Defocus phase of a coherent projection lens, and the error of the parabolic pupil

Premises and signs

I describe the light between the last lens surface and the wafer by one scalar component U of a monochromatic field with time factor exp(−iωt). The medium there is homogeneous and lossless with refractive index n. The vacuum wavelength is λ, and k = 2π/λ. The z axis points from the lens to the wafer, and z = 0 is the plane of best focus. A positive z is thus a wafer displaced away from the lens. I evaluate the incident field at the wafer plane, without any wave reflected from the wafer.

A point of the pupil is labelled by the vector s = (s_x, s_y), whose length is s = n sin θ, with θ the angle between the plane wave from that point and the axis. The lens passes s ≤ NA, and NA < n. The lens itself is fixed. The displacement changes the plane in which I read the field and leaves the plane-wave amplitudes A(s_x, s_y) as they are.

Step 1. Propagation of one plane wave

In the medium U obeys the Helmholtz equation

∇²U + n²k²U = 0. (1)

I insert the plane wave exp[ik(s_x x + s_y y + cz)]. Each second derivative brings down a factor −k² times the square of the matching coefficient, so (1) requires

s² + c² = n². (2)

The two roots are c = ±√(n² − s²). With the time factor chosen above, the positive root travels toward the wafer, so I keep

c(s) = √(n² − s²) = n cos θ. (3)

It is real and positive because s ≤ NA < n. Equation (1) is linear, so the field in the plane z is the sum over the pupil

U(x, y, z) = ∫∫ A(s_x, s_y) exp[ik(s_x x + s_y y)] exp[ikc(s)z] ds_x ds_y. (4)

Displacement by z therefore multiplies each pupil amplitude by exp(ikcz).

Step 2. The pupil path error

The axial wave has s = 0 and c = n, so it acquires the factor exp(iknz). I take this factor out of the whole integral:

exp(ikcz) = exp(iknz) exp[−ikW(s)], (5)

W(s) = z[n − √(n² − s²)] = z(n − c). (6)

The factor exp(iknz) is the same for every pupil point and has modulus 1, so it drops out of |U|². What remains of the displacement is exp(−ikW). W is the optical path nz gained by the axial wave minus the path cz gained by the tilted wave at a fixed lateral position. Counting z toward the lens would reverse the sign of W; the opposite time factor would turn exp(−ikW) into exp(+ikW).

No small-angle assumption has entered. Within the premises, (6) holds for every s up to NA.

Step 3. The parabola and its error in closed form

Let P be the parabolic path,

P(s) = zs²/(2n), (7)

and let E = W − P. From (2), s² = n² − c² = (n − c)(n + c). Hence

E = z(n − c) − z(n − c)(n + c)/(2n)
  = z(n − c)[2n − n − c]/(2n)
  = z(n − c)²/(2n). (8)

For s > 0 the square is positive, so E has the sign of z, as do W and P. The parabola therefore underestimates the magnitude of the path error for either direction of displacement.

To see the order in s, I use n − c = s²/(n + c), which is (2) again:

E = zs⁴/[2n(n + c)²]. (9)

As s → 0, c → n and (n + c)² → 4n². The leading error is thus

E₄ = zs⁴/(8n³). (10)

Dividing (9) by (10) gives the factor by which the full error exceeds its leading term:

E/E₄ = 4n²/(n + c)². (11)

Since c falls from n toward 0 as s rises from 0 toward n, this factor climbs from 1 toward 4. The quartic term thus has the right sign and the right limit, but it too underestimates the error at every s > 0.

The relative error is simplest in the angle. Dividing (8) by (6),

E/W = (n − c)/(2n) = (1 − cos θ)/2 = sin²(θ/2). (12)

At a given angle this fraction depends neither on z nor on λ.

Step 4. Can a different focus setting absorb the error?

I try to replace W by a parabola with another displacement, plus a constant path. Both together form a linear function of v = s². But W = z[n − √(n² − v)] has the derivatives

dW/dv = z/(2c), d²W/dv² = z/(4c³). (13)

The second derivative is nonzero for z ≠ 0, so W is not linear in v on any interval. No constant and no single refocus can remove the error over the whole pupil.

At one chosen s a refocus does suffice. Equations (6) and (7) give

W = P · 2n/(n + c), (14)

so the parabola yields the right path there if z is multiplied by 2n/(n + c). This multiplier grows with s, and a different pupil radius needs a different one.

Step 5. What the phase does to a line image

I now take a grating with lines along y and image pitch p, lit by a coherent plane wave along the axis. The electric field points along y, so U is its single component. Diffraction orders lie at s_x = jλ/p with integer j. I choose λ/p ≤ NA < 2λ/p, so that the orders 0 and ±1 pass. At best focus their amplitudes are taken as real and positive: a₀ for the zero order and a₁ for each first order.

With s = λ/p, (4) and (5) give

U = exp(iknz)[a₀ + 2a₁ exp(−ikW) cos(2πx/p)]. (15)

Taking the squared modulus,

|U|² = a₀² + 4a₀a₁ cos(kW) cos(2πx/p) + 4a₁² cos²(2πx/p). (16)

The last term has the same value at x = 0 and x = p/2. The difference between these two positions is therefore

|U(0)|² − |U(p/2)|² = 8a₀a₁ cos(kW). (17)

Relative to best focus, the displacement multiplies this difference by cos(kW). It first vanishes at W = λ/4, that is, at

z_W = λ/[4(n − c)]. (18)

If I put P in place of W, the predicted displacement is instead

z_P = λn/(2s²). (19)

By (14), z_P/z_W = 2n/(n + c) > 1. The parabola puts the loss of this contrast too far from focus.

Numerical illustration: an ArF lens in air

I take NA = 0.93 and z = 100 nm, with an assumed air index n = 1 and an assumed vacuum wavelength λ = 193 nm. I put the first orders at the pupil edge, s = NA, which sets the pitch to p = λ/NA = 208 nm. Equation (3) gives c = 0.368. The paths at the edge are:

W, from (6): 63.2 nm
P, from (7): 43.2 nm
E = W − P: 20.0 nm
E₄, from (10): 9.35 nm

The parabola misses a fraction 0.316 of the path, in agreement with sin²(θ/2). The full error is 2.14 times its quartic term, so adding that term to the parabola recovers less than half of what is missing.

The path error is plotted against the pupil coordinate s from the axis to the edge, for z = 100 nm and n = 1, in full, as the parabola P, and as P + E₄. The three curves merge near the axis and separate toward the edge, where the full path rises most steeply. W crosses the level λ/4, drawn for λ = 193 nm, inside the pupil, while P stays below it all the way to the edge.

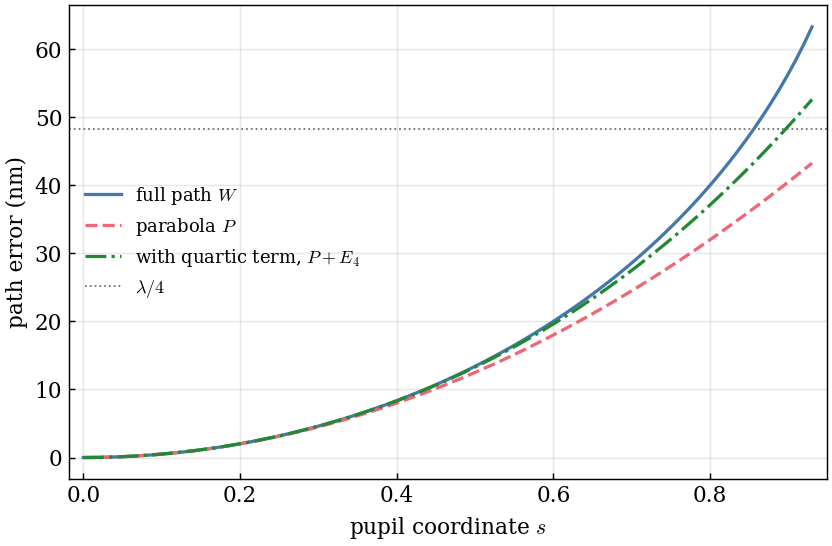

In the image, the path W gives cos(kW) = −0.469, whereas the parabola gives cos(kP) = 0.162. The signs differ. By (17), the position x = 0, brighter than x = p/2 at best focus, is now the darker of the two; the parabola still predicts it to be the brighter. The null displacements show the same thing: z_W = 76.3 nm and z_P = 112 nm, and the chosen wafer displacement lies between them. For this model lens the parabolic pupil thus gets the sign of the contrast wrong, as well as its size.